\section*{Trap-assisted tunnelling: sequential transmission and the invariant area}

An electron crosses an HfO$_2$ layer by way of a trap level at energy $E_r$. Barrier 1 lies between the left electrode and the trap, barrier 2 between the trap and the right electrode. This page derives three statements, each in two ways.

\begin{enumerate}
\item Adding probabilities gives the phase average of the coherent transmission,
\begin{equation}
\bar T=\frac{T_1T_2}{T_1+T_2-T_1T_2}.
\label{seq}
\end{equation}
\item The area of a narrow resonance is unchanged by dephasing,
\begin{equation}
\int T(E)\,dE=\frac{2\pi\,\Gamma_1\Gamma_2}{\Gamma_1+\Gamma_2}.
\label{area}
\end{equation}
\item A level that stays narrow on the scale of $k_BT$ contributes, with or without dephasing,
\begin{equation}
kQ=\frac{\Gamma_1\Gamma_2}{\hbar(\Gamma_1+\Gamma_2)}\,e^{-\beta E_r}.
\label{rate}
\end{equation}
\end{enumerate}

\section*{Model and conventions}

The motion is one-dimensional, with one spin and one transverse mode. The trap is a well between the barriers. Electrons do not interact, the right electrode is empty, and the left electrode obeys Boltzmann statistics with $\beta=1/k_BT$. Energies are counted from the band edge of the left electrode.

Barrier $i$ transmits with probability $T_i$ and reflects with $R_i=1-T_i$; we write $R=R_1R_2$. A round trip in the well takes the time $\tau$ and adds the phase $\theta$, reflection phases included. Near the level,
\begin{equation}
\theta=\frac{(E-E_r)\tau}{\hbar},\qquad D=\frac{2\pi\hbar}{\tau},\qquad \Gamma_i=\frac{\hbar T_i}{\tau}.
\label{defs}
\end{equation}
Here $D$ is the energy period of $\theta$, and $\Gamma_i/\hbar$ is the escape rate through barrier $i$: $1/\tau$ attempts per unit time, each with probability $T_i$. We hold $T_i$ and $\tau$ at their values at $E_r$.

In an electrode of length $L$, the right-moving states in $dp$ number $L\,dp/h$. Each is occupied with probability $e^{-\beta E}/Q$, where $Q$ is the partition function of one electron, and strikes the oxide at the rate $v/L$. Since $v\,dp=dE$,
\begin{equation}
kQ=\frac1h\int_0^\infty T(E)\,e^{-\beta E}\,dE .
\label{thermal}
\end{equation}
The contribution of the level is the part of this integral with $|E-E_r|\le\Delta$, where $\Delta$ is much larger than the width of the resonance and much smaller than $k_BT$.

\section*{Derivation 1: interfering paths at fixed energy}

\textbf{Coherent transmission.} Normalise amplitudes so that their squares are fluxes. An electron that leaves through barrier 2 after $n$ round trips has an amplitude of modulus $\sqrt{T_1T_2}\,R^{n/2}$ and phase $n\theta$, apart from a phase common to all paths. The geometric series gives
\begin{equation}
T_{\rm coh}(\theta)=\frac{T_1T_2}{\left|1-\sqrt R\,e^{i\theta}\right|^2}.
\label{coh}
\end{equation}

\textbf{Dephasing.} Let each round trip add an independent random phase $\varphi$ with $\langle e^{i\varphi}\rangle=c$, where $c$ is real and $0\le c\le1$. Two paths that leave at the same moment after $n$ and $m$ round trips share the random phases of the shorter path. Their relative phase therefore contains $|n-m|$ independent terms, and
\begin{equation}
T_c(\theta)=T_1T_2\sum_{n,m=0}^{\infty}R^{(n+m)/2}\,c^{|n-m|}\,e^{i(n-m)\theta}.
\label{double}
\end{equation}
Sum first over the shorter path, which gives $1/(1-R)$, and then over the difference $l=|n-m|$:
\begin{align}
T_c(\theta)&=\frac{T_1T_2}{1-R}\left[1+2\sum_{l=1}^{\infty}(c\sqrt R)^l\cos l\theta\right]\nonumber\\
&=\frac{T_1T_2}{1-R}\;\frac{1-c^2R}{1-2c\sqrt R\cos\theta+c^2R}.
\label{tc}
\end{align}
Setting $c=1$ returns Eq.~\eqref{coh}.

\textbf{Phase average.} Over one period of $\theta$ every cosine in Eq.~\eqref{tc} averages to zero. What remains is $T_1T_2/(1-R)$ for every $c$. With
\begin{equation}
1-R=1-(1-T_1)(1-T_2)=T_1+T_2-T_1T_2
\label{oneminusr}
\end{equation}
this is Eq.~\eqref{seq}. The same value follows at every $\theta$ for $c=0$, where the double sum keeps the terms $n=m$ and so adds the probabilities $T_1T_2R^n$.

\textbf{Resonance.} Let $T_1$, $T_2$, $1-c$ and $\theta$ be small and of the same order. To leading order Eq.~\eqref{tc} becomes
\begin{equation}
T_c(E)=\frac{\Gamma_1\Gamma_2}{\Gamma_1+\Gamma_2}\;\frac{W}{(E-E_r)^2+W^2/4},
\label{lorentz}
\end{equation}
with
\begin{equation}
W=\Gamma_1+\Gamma_2+\Gamma_\varphi,\qquad \Gamma_\varphi=\frac{2\hbar(1-c)}{\tau}.
\label{width}
\end{equation}
The second factor in Eq.~\eqref{lorentz} integrates to $2\pi$ for any $W$, which proves Eq.~\eqref{area}. Dephasing widens the line and lowers its peak by the same factor.

\textbf{Rate.} In the window, $\beta\Delta\ll1$ lets us replace $e^{-\beta E}$ by $e^{-\beta E_r}$, and $W\ll\Delta$ lets us extend the integral of the Lorentzian to infinity. Equation~\eqref{thermal} then gives the area times $e^{-\beta E_r}/h$, which is Eq.~\eqref{rate}. The sequential picture of the level is the case $\Gamma_\varphi\gg\Gamma_1+\Gamma_2$ with $W\ll k_BT$: phase memory is lost before the electron escapes, yet the line is still thermally narrow.

\section*{Derivation 2: flux balance under a broadband input}

This route needs neither the coherent formula nor a line shape. It follows the flux inside the well in time.

\textbf{Input.} Send in a stationary mixture of all energies in one period $D$, with equal weight $f$ and independent phases. Its amplitude $s(t)$ satisfies
\begin{equation}
\langle s^*(t)\,s(t-n\tau)\rangle=\frac fh\int_{E_r-D/2}^{E_r+D/2}e^{iEn\tau/\hbar}\,dE
=\begin{cases} f/\tau, & n=0,\\ 0, & n=1,2,\dots\end{cases}
\label{corr}
\end{equation}
The integral vanishes for $n\neq0$ because the exponent runs through $n$ full turns. The incident flux is $J_0=f/\tau$.

\textbf{Balance.} Let $a(t)$ be the right-moving amplitude just inside barrier 1. It consists of what enters now and what entered earlier and has made one more round trip:
\begin{equation}
a(t)=\sqrt{T_1}\,s(t)+\sqrt R\,e^{i\varphi(t)}\,a(t-\tau).
\label{recursion}
\end{equation}
The phase $\varphi(t)$ contains the constant reflection phases and any noise that is independent of $s$. Take the mean square over the input at a fixed history of $\varphi$. The cross term contains $\langle s^*(t)\,a(t-\tau)\rangle$. By Eq.~\eqref{recursion}, $a(t-\tau)$ is built from $s(t-\tau)$, $s(t-2\tau)$ and so on, so Eq.~\eqref{corr} makes this term zero. The stationary flux $J=\langle|a|^2\rangle$ obeys
\begin{equation}
J=T_1J_0+RJ\quad\Longrightarrow\quad J=\frac{T_1J_0}{1-R}.
\label{balance}
\end{equation}
This is the balance one would write for classical particles. The transmitted fraction $T_2J/J_0$ equals $T_1T_2/(1-R)$, which is Eq.~\eqref{seq} by Eq.~\eqref{oneminusr}.

\textbf{Phase average.} Different input energies have independent phases, so their transmitted fluxes add. The fraction just found is therefore the mean of $T(E)$ over the period. Without noise, this mean is the phase average of the coherent transmission. With noise, the mean is the same, because $\varphi(t)$ has dropped out of Eq.~\eqref{balance}.

\textbf{Resonance.} The area over one period is $D\bar T$. For $T_1,T_2\ll1$ the product $T_1T_2$ in the denominator of $\bar T$ drops out, and
\begin{equation}
D\bar T=\frac{2\pi\hbar}{\tau}\,\frac{T_1T_2}{T_1+T_2}=\frac{2\pi\,\Gamma_1\Gamma_2}{\Gamma_1+\Gamma_2},
\label{area2}
\end{equation}
which is Eq.~\eqref{area}.

\textbf{Rate.} Assume that this area lies within the window $|E-E_r|\le\Delta$. The thermal weight may then be set to $f=e^{-\beta E_r}$ over the whole period, and the transmitted flux is $kQ$ itself:
\begin{equation}
kQ=\bar T\,\frac{f}{\tau}=\frac{1}{\tau}\,\frac{T_1T_2}{T_1+T_2}\,e^{-\beta E_r}.
\label{rate2}
\end{equation}
Inserting $T_i=\Gamma_i\tau/\hbar$ gives Eq.~\eqref{rate}.

\section*{Worked example: a model oxide}

The temperature is 300 K. All other inputs are assumed parameters of a model layer, so the results belong to the model. Let $T_i=e^{-2\kappa d_i}$ with $\kappa=\sqrt{2m^*\Phi}/\hbar$, an assumed mass $m^*$ of 0.2 electron masses and an assumed barrier $\Phi$ of 1.0 eV above the level. The trap sits at assumed distances $d_1$ of 1.6 nm and $d_2$ of 2.4 nm from the electrodes. We also assume $D$ = 0.5 eV, $E_r$ = 0.3 eV, a dephasing width $\Gamma_\varphi$ of 0.1 meV and a window $\Delta$ of 5 meV.

The widths are $\Gamma_1$ = 0.0521 meV and $\Gamma_2$ = 0.00133 meV, against $k_BT$ = 25.9 meV. Equation~\eqref{rate} gives $kQ$ = 1.80 × 10⁴ s$^{-1}$. The last row of the table integrates Eq.~\eqref{lorentz} with the full Boltzmann factor over the window and divides by this value.

The energy $E-E_r$ is varied in the plot of Eq.~\eqref{lorentz}, with $\Gamma_1$ and $\Gamma_2$ held at the values above and $\Gamma_\varphi$ equal to 0 for the coherent line and 0.1 meV for the dephased one. Dephasing lowers the transmission near the level and raises it in the wings. By Eq.~\eqref{area} the two complete lines, which extend beyond the range shown, have the same area.

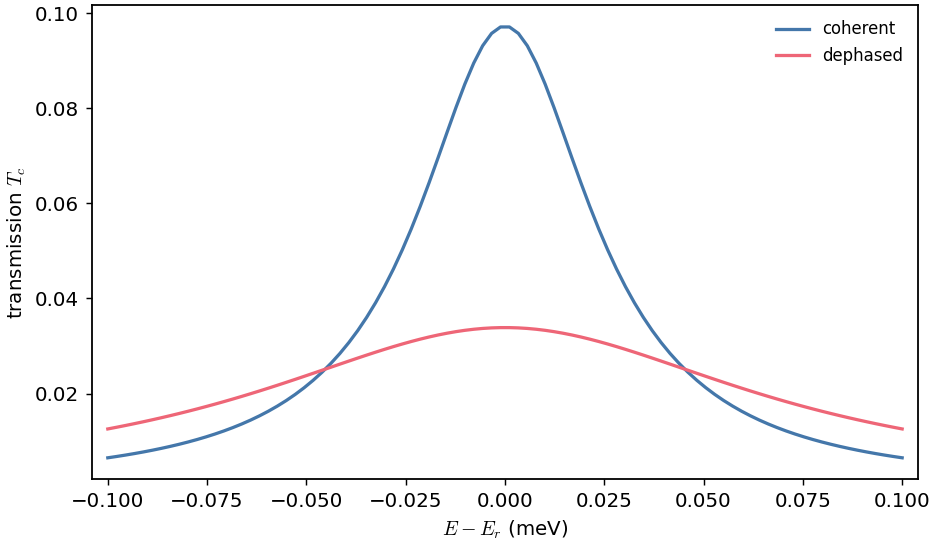

\begin{center}
\begin{tabular}{lcc}
 & coherent & dephased\\
\hline
$W$ (meV) & 0.0534 & 0.153\\
peak transmission & 0.0973 & 0.0339\\
window integral / Eq.~\eqref{rate} & 0.997 & 0.990
\end{tabular}
\end{center}

For a layer of thickness $d=d_1+d_2$, the barrier formula turns Eq.~\eqref{rate2} into
\begin{equation}
kQ=\frac{D}{h}\,\frac{e^{-\kappa d}}{2\cosh[\kappa(d_1-d_2)]}\,e^{-\beta E_r}.
\label{position}
\end{equation}
At fixed $d$, $D$, $\Phi$ and $E_r$ the trap in the middle contributes most. Moving the model trap there raises $kQ$ by a factor of 3.21.

\section*{What each route assumes}

\textbf{Both routes} use the one-dimensional model with non-interacting electrons, $T_i$ and $\tau$ held constant, and Boltzmann statistics. Equation~\eqref{seq} holds for any $T_1$ and $T_2$ that are not both zero. Equations~\eqref{area} and \eqref{rate} need $T_1,T_2\ll1$.

\textbf{Derivation 1} assumes random phases that are independent from one round trip to the next. In return it yields the line shape, so the condition $W\ll k_BT$ can be checked from $\Gamma_1$, $\Gamma_2$ and $\Gamma_\varphi$.

\textbf{Derivation 2} allows phase noise with any memory, provided it is independent of the input. It yields the area without the line shape, so the narrowness of the level enters the rate as a separate assumption.

That assumption matters because dephasing preserves the area, not the thermal integral. For $c=0$ the transmission is $\bar T$ across the whole period. If the period lies above the band edge, $E_r\ge D/2$, weighting $\bar T$ with $e^{-\beta E}$ gives
\begin{equation}
\frac1h\int_{E_r-D/2}^{E_r+D/2}\bar T\,e^{-\beta E}\,dE=\frac{D\bar T}{h}\,e^{-\beta E_r}\,\frac{\sinh u}{u},\qquad u=\frac{\beta D}{2}.
\label{flat}
\end{equation}
The last factor tends to 1 for $D\ll k_BT$. The model oxide has $E_r>D/2$, and the factor is 819, so Eq.~\eqref{rate} does not apply there to complete dephasing within one round trip.